\section*{The delta well for the fractional Laplacian}

\paragraph{What the symbols mean.}
A particle on the whole line has the Hamiltonian
\begin{equation}\label{H}
H=D|p|^{\alpha}-g\,\delta(x),\qquad D>0,\quad g>0,\quad \alpha>1 .
\end{equation}
With $p=\hbar k$ and $\phi(k)=\int e^{-ikx}\psi(x)\,dx$, the kinetic term $H_0$ multiplies $\phi$ by $A|k|^{\alpha}$, where $A=D\hbar^{\alpha}$. Write $\nu=1-1/\alpha$, so that $0<\nu<1$. The result to be derived is that $H$ has one negative level $E=-B$, with normalised state $\psi$, and that
\begin{equation}\label{result}
B=\left[\frac{g}{\alpha\hbar D^{1/\alpha}\sin(\pi/\alpha)}\right]^{\alpha/(\alpha-1)},
\qquad |\psi(0)|^2=\frac{B}{\nu g}.
\end{equation}

\paragraph{What the delta function means.}
The Hamiltonian is defined through its energy form
\begin{equation}\label{form}
Q[\psi]=\int\frac{dk}{2\pi}\,A|k|^{\alpha}|\phi(k)|^2-g|\psi(0)|^2 .
\end{equation}
For $\lambda>0$ the Cauchy--Schwarz inequality, applied to $\psi(0)=\int\phi\,dk/2\pi$, gives
\begin{equation}\label{CS}
|\psi(0)|^2\le I(\lambda)\int\frac{dk}{2\pi}\,(A|k|^{\alpha}+\lambda)|\phi|^2,
\qquad I(\lambda)=\int\frac{dk}{2\pi}\,\frac{1}{A|k|^{\alpha}+\lambda}.
\end{equation}
For $\alpha>1$, $I(\lambda)$ is finite and tends to zero as $\lambda\to\infty$. Thus $\psi(0)$ exists for every state of finite kinetic energy, and the well is bounded by an arbitrarily small multiple of that energy plus a multiple of the norm. By the KLMN theorem on form perturbations, $Q$ defines a self-adjoint operator bounded below.

\paragraph{Why there is no second level.}
If $\psi(0)=0$, then $Q[\psi]\ge0$. Two independent negative-energy eigenstates could be combined into a state that vanishes at the origin and still has $Q<0$, a contradiction. There is therefore at most one negative level, and its state has $\psi(0)\ne0$.

\subsection*{First route: the eigenvalue equation in momentum space}

\paragraph{One unknown number.}
The Fourier transform of $\delta(x)\psi(x)$ is the constant $\psi(0)$, so $H\psi=-B\psi$ with $B>0$ becomes
\begin{equation}\label{phi}
\phi(k)=\frac{g\,\psi(0)}{A|k|^{\alpha}+B}.
\end{equation}
Integration over $dk/2\pi$ must return $\psi(0)$. Cancelling this nonzero factor leaves
\begin{equation}\label{cond}
g\,I(B)=1 .
\end{equation}

\paragraph{Where the sine comes from.}
Put $k=\kappa s$ with $\kappa=(B/A)^{1/\alpha}$, and then $t=s^{\alpha}$ and $a=1/\alpha$:
\begin{equation}
I(B)=\frac{\kappa}{\pi B}\int_0^\infty\frac{ds}{1+s^{\alpha}}=\frac{\kappa J}{\pi\alpha B},
\qquad J=\int_0^\infty\frac{t^{a-1}}{1+t}\,dt .
\end{equation}
Take a keyhole contour around the positive $t$ axis. Its small and large circles contribute nothing in the limit because $0<a<1$. The lower edge of the cut carries the extra phase $e^{2\pi ia}$, and the pole lies at $t=e^{i\pi}$. Hence
\begin{equation}
(1-e^{2\pi ia})J=2\pi i\,e^{i\pi(a-1)},\qquad J=\frac{\pi}{\sin\pi a},
\end{equation}
and
\begin{equation}\label{IB}
I(B)=\frac{B^{-\nu}}{\alpha A^{1/\alpha}\sin(\pi/\alpha)} .
\end{equation}
This falls monotonically from infinity to zero, so \eqref{cond} has one root for every $g>0$. With $A^{1/\alpha}=\hbar D^{1/\alpha}$ and $1/\nu=\alpha/(\alpha-1)$, the root is the energy in \eqref{result}.

\paragraph{The norm needs no new integral.}
Parseval's theorem and $I'(B)=-\nu I(B)/B$ give
\begin{equation}
1=\int\frac{dk}{2\pi}|\phi|^2=-g^2|\psi(0)|^2I'(B)=\frac{\nu g}{B}\,|\psi(0)|^2 ,
\end{equation}
which is the second statement of \eqref{result}.

\subsection*{Second route: summing returns in imaginary time}

\paragraph{What is to be computed.}
For $\tau>0$, of dimension inverse energy, define the return kernel
\begin{equation}\label{spec}
K(\tau)=\langle x{=}0|e^{-\tau H}|x{=}0\rangle=\int e^{-\tau E}\,d\mu(E).
\end{equation}
Here $\mu$ is the positive spectral measure at the origin, to which a normalised eigenstate contributes the weight $|\psi(0)|^2$ at its energy. A negative level therefore shows itself as exponential growth of $K$.

\paragraph{The free kernel is a pure power.}
The substitution $t=\tau Ak^{\alpha}$ turns the kernel of $H_0$ into Euler's gamma integral:
\begin{equation}\label{K0}
K_0(\tau)=\int_0^\infty\frac{dk}{\pi}\,e^{-\tau Ak^{\alpha}}
=\frac{\Gamma(1+1/\alpha)}{\pi(A\tau)^{1/\alpha}}=c\,h_{\nu}(\tau),
\qquad h_y(\tau)=\frac{\tau^{y-1}}{\Gamma(y)} .
\end{equation}
By the reflection formula for the gamma function,
\begin{equation}\label{c}
c=\frac{\Gamma(1+1/\alpha)\,\Gamma(1-1/\alpha)}{\pi A^{1/\alpha}}
=\frac{1}{\alpha A^{1/\alpha}\sin(\pi/\alpha)} .
\end{equation}

\paragraph{Why every order can be integrated.}
The well acts at one point, so Duhamel's formula closes on $K$:
\begin{equation}\label{volterra}
K(\tau)=K_0(\tau)+g\int_0^\tau K_0(\tau-\sigma)K(\sigma)\,d\sigma .
\end{equation}
Euler's beta integral gives, for $y,y'>0$,
\begin{equation}\label{conv}
\int_0^\tau h_y(\tau-\sigma)\,h_{y'}(\sigma)\,d\sigma=h_{y+y'}(\tau).
\end{equation}
Iterating \eqref{volterra} thus raises the index by $\nu$ at each visit to the well:
\begin{equation}\label{series}
K(\tau)=\sum_{n=1}^\infty g^{n-1}c^{n}h_{n\nu}(\tau)
=\frac{b}{g}\sum_{n=1}^\infty h_{n\nu}(z),
\qquad b=(gc)^{1/\nu},\quad z=b\tau .
\end{equation}
The remainder after $N$ iterations is the convolution of $K$ with $(gc)^Nh_{N\nu}$. For locally integrable $K$ it tends to zero on bounded intervals, because $\Gamma(N\nu)$ outgrows every geometric sequence. The series therefore converges to $K$ for every $g$.

\paragraph{How powers add up to an exponential.}
Regard $h_y(z)$ as a function of $y$ at large $z$. With $y=z+w\sqrt z$ and $w$ fixed, Stirling's formula gives
\begin{equation}
h_y(z)=\frac{e^{z}}{\sqrt{2\pi z}}\,e^{-w^2/2}\,[1+o(1)] .
\end{equation}
Since $\ln\Gamma$ is convex, $\ln h_y(z)$ is concave in $y$. The function has a single peak, and its flanks are bounded by decaying exponentials in $w$. Integrating the Gaussian then gives $\int_0^\infty h_y(z)\,dy=e^z[1+o(1)]$. For a function with a single peak, the sum with step $\nu$ differs from $1/\nu$ times the integral by at most the peak height, here of order $e^z/\sqrt z$. Consequently
\begin{equation}\label{growth}
\lim_{\tau\to\infty}e^{-b\tau}K(\tau)=\frac{b}{\nu g}.
\end{equation}

\paragraph{Why this is a bound state.}
Any weight of $\mu$ below $-b$ would make the limit \eqref{growth} infinite. The weight above $-b$ contributes zero to it, by dominated convergence. The finite, nonzero limit is therefore a point weight at $E=-b$. So $B=(gc)^{1/\nu}$ and $|\psi(0)|^2=B/(\nu g)$, and inserting \eqref{c} gives \eqref{result} again.

\subsection*{Comments on the result}

\paragraph{The tail for $1<\alpha<2$.}
Inverting \eqref{phi} with $X=\kappa|x|$ gives
\begin{equation}\label{F}
\frac{\psi(x)}{\psi(0)}=\frac{\alpha\sin(\pi/\alpha)}{\pi}\,F(X),
\qquad F(X)=\mathrm{Re}\int_0^\infty\frac{e^{isX}}{1+s^{\alpha}}\,ds .
\end{equation}
For $1<\alpha<2$ the pole $s=e^{i\pi/\alpha}$ lies outside the first quadrant, so the path can be turned to $s=it$:
\begin{equation}
F(X)=\sin\frac{\pi\alpha}{2}\int_0^\infty
\frac{t^{\alpha}e^{-tX}\,dt}{1+2t^{\alpha}\cos(\pi\alpha/2)+t^{2\alpha}}
\sim\frac{\Gamma(1+\alpha)\sin(\pi\alpha/2)}{X^{1+\alpha}} .
\end{equation}
The last step is Watson's lemma for $X\to\infty$. The state decays as $|x|^{-1-\alpha}$.

\paragraph{What changes for $0<\alpha\le1$.}
Now $I(B)$ diverges. With a cutoff $|k|<\Lambda$, condition \eqref{cond} reads
\begin{equation}\label{cut}
\frac1g=\frac1\pi\int_0^\Lambda\frac{dk}{Ak^{\alpha}+B},
\qquad\text{so that}\quad B=\frac{A\Lambda}{e^{\pi A/g}-1}\quad\text{at }\alpha=1 .
\end{equation}
The integral decreases with $B$ and grows without bound with $\Lambda$, so at fixed $g$ the binding energy diverges with the cutoff. Renormalisation means prescribing $B$ and letting $g(\Lambda)\to0$ according to \eqref{cut}. The limiting amplitude, proportional to $1/(A|k|^{\alpha}+B)$, is square integrable for $1/2<\alpha\le1$. For $\alpha\le1/2$ its norm diverges, and the procedure yields no bound state.

\paragraph{A quartic band edge.}
As a model of a Si photonic-crystal waveguide, assume one lossless band with $\omega(k)=\omega_0+\beta k^4$ for all $k$, where $\beta>0$ and $k$ is measured from the band edge. Let a point defect lower the local edge frequency by $u\,\delta(x)$, with $u>0$. The envelope of a mode at frequency $\omega_0-\Delta$ is taken to obey
\begin{equation}\label{env}
\beta\psi''''-u\,\delta(x)\psi=-\Delta\,\psi .
\end{equation}
This is \eqref{H} with $\alpha=4$, $D=\beta/\hbar^3$, $g=\hbar u$ and $B=\hbar\Delta$. Equation \eqref{result} gives
\begin{equation}\label{quartic}
\Delta=\frac{u^{4/3}}{4\beta^{1/3}}=4\beta q^4,
\qquad q=\frac{\kappa}{\sqrt2}=\frac12\left(\frac{u}{\beta}\right)^{1/3}.
\end{equation}
In \eqref{F} the integral now extends to the whole real axis by symmetry, and the residues at $s=e^{i\pi/4}$ and $e^{3i\pi/4}$ give
\begin{equation}
\psi(x)=\sqrt{\frac{2q}{3}}\;e^{-q|x|}\left(\cos qx+\sin q|x|\right).
\end{equation}
This satisfies $\psi''''=-4q^4\psi$ for $x\ne0$. At the origin $\psi$, $\psi'$ and $\psi''$ are continuous, while $\psi'''$ jumps by $8q^3\psi(0)$. Integrating \eqref{env} across the defect requires the jump $u\psi(0)/\beta$, in agreement with \eqref{quartic}. The lowest mode thus has nodes, the first at $|x|=3\pi/(4q)$.

The inversion \eqref{F} gives the profile $\psi(x)/\psi(0)$ as a function of $X=\kappa|x|$ that depends on $\alpha$ alone, plotted here for the quartic edge, for $\alpha=3/2$ and for the ordinary well, $\alpha=2$, where it is $e^{-X}$. For $\alpha=3/2$ and $\alpha=2$ the state has a cusp at the well and stays positive. The quartic mode instead has a rounded top, crosses zero at $X=3.33$ and continues into a shallow negative lobe.

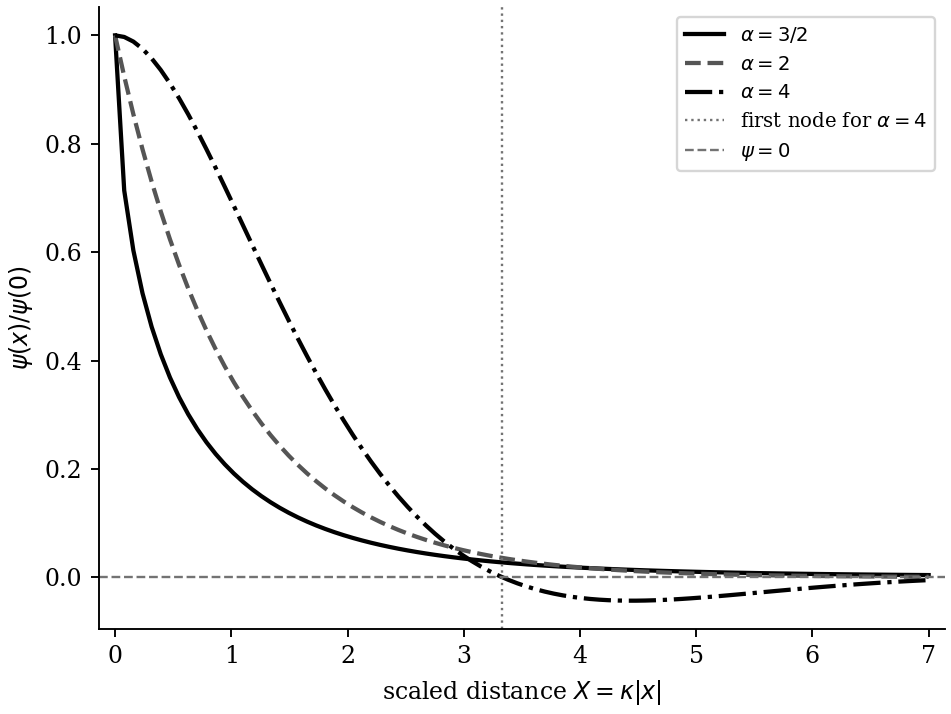

Take the assumed values $\beta/2\pi={}$0.05 THz\,$\mu$m$^4$ and $u/2\pi={}$0.02 THz\,$\mu$m. The model's mode then lies $\Delta/2\pi={}$3.68 GHz below the edge, with a decay length $1/q$ of 2.71 $\mu$m and a first node at 6.40 $\mu$m. Doubling $u$ multiplies $\Delta$ by 2.52.

\subsection*{What each route assumes}

\paragraph{Both routes.}
They take an infinite line, the dispersion $A|k|^{\alpha}$ at all $k$, and an attractive well of zero range defined by \eqref{form}, with $\alpha>1$.

\paragraph{The first route.}
It starts from a stationary state of negative energy and establishes its existence by constructing it. The condition $\alpha>1$ enters as the convergence of $I(B)$ at large $k$, and $g>0$ is what allows \eqref{cond} to have a root. The power law is used to evaluate $I(B)$; equations \eqref{phi} and \eqref{cond} keep their form for any nonnegative dispersion with finite $I(B)$. The route yields the whole wave function.

\paragraph{The second route.}
It presupposes no eigenfunction. It uses the spectral representation \eqref{spec} and Duhamel's formula for the point well, with $K$ locally integrable. The condition $\alpha>1$ enters as the integrability of $K_0\propto\tau^{-1/\alpha}$ at short times. The power law is what closes the convolutions through \eqref{conv}, and $g>0$ makes all terms of \eqref{series} positive, so that their peak determines the sum. The route yields the energy, the weight at the origin and the return kernel at every $\tau>0$.